# What lowers the intercept?

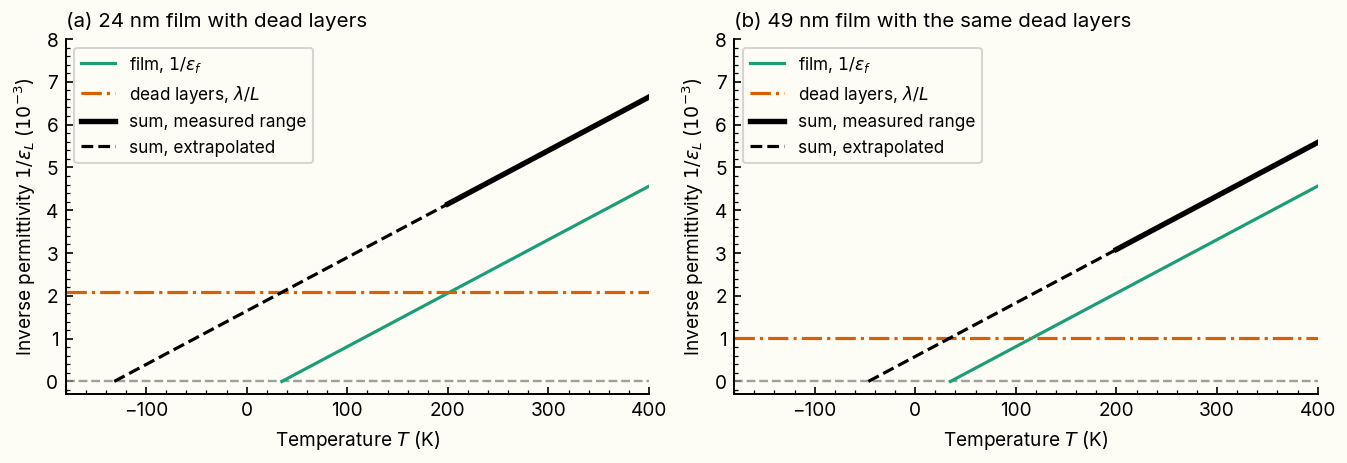

The lines are calculated for films with rough strontium titanate constants and assumed dead layers, which act as an ordinary dielectric in series with the film. Here $L$ is the film thickness, $\varepsilon_L$ the permittivity obtained from the capacitance using $L$, and $\lambda$ the dead-layer thickness divided by its permittivity.

Suppose you had only the two thick black segments and knew nothing about the interfaces. Extended to zero, the 24 nm line ends at a lower temperature. What does this establish?

**A.** The thinner film has a stiffer lattice, with a lower Curie–Weiss temperature of its own.

**B.** Dead layers are present, since a stiffer lattice would have changed the slope.

**C.** Dead layers are ruled out, since they would have changed the slope.

**D.** Neither cause, since both can move the intercept at unchanged slope.

**Answer: D.** Raising a straight line and sliding it to the left can give the same line. In panel (a), the black segment climbs by $2.5\times10^{-3}$ over 200 K, or $1.25\times10^{-5}$ per kelvin. The dead layers lift the film's line by $2.08\times10^{-3}$, equivalent to a slide of

$$\frac{2.08\times10^{-3}}{1.25\times10^{-5}\ \text{K}^{-1}}\approx166\ \text{K}.$$

This carries the zero from 35 K to about −131 K. A film without dead layers, but with that lower Curie–Weiss temperature, would draw the same black line.

**Why the others fail**

- **A:** The teal line is identical in both panels. The film has not changed, yet the black intercept has.
- **B:** Lowering only the film's Curie–Weiss temperature slides its line sideways without tilting it.
- **C:** The orange line is flat, so adding it cannot tilt the sum. A dead layer whose permittivity varied with temperature could change the slope, but this model assumes a constant one.

The negative intercepts are extrapolations, not transition temperatures.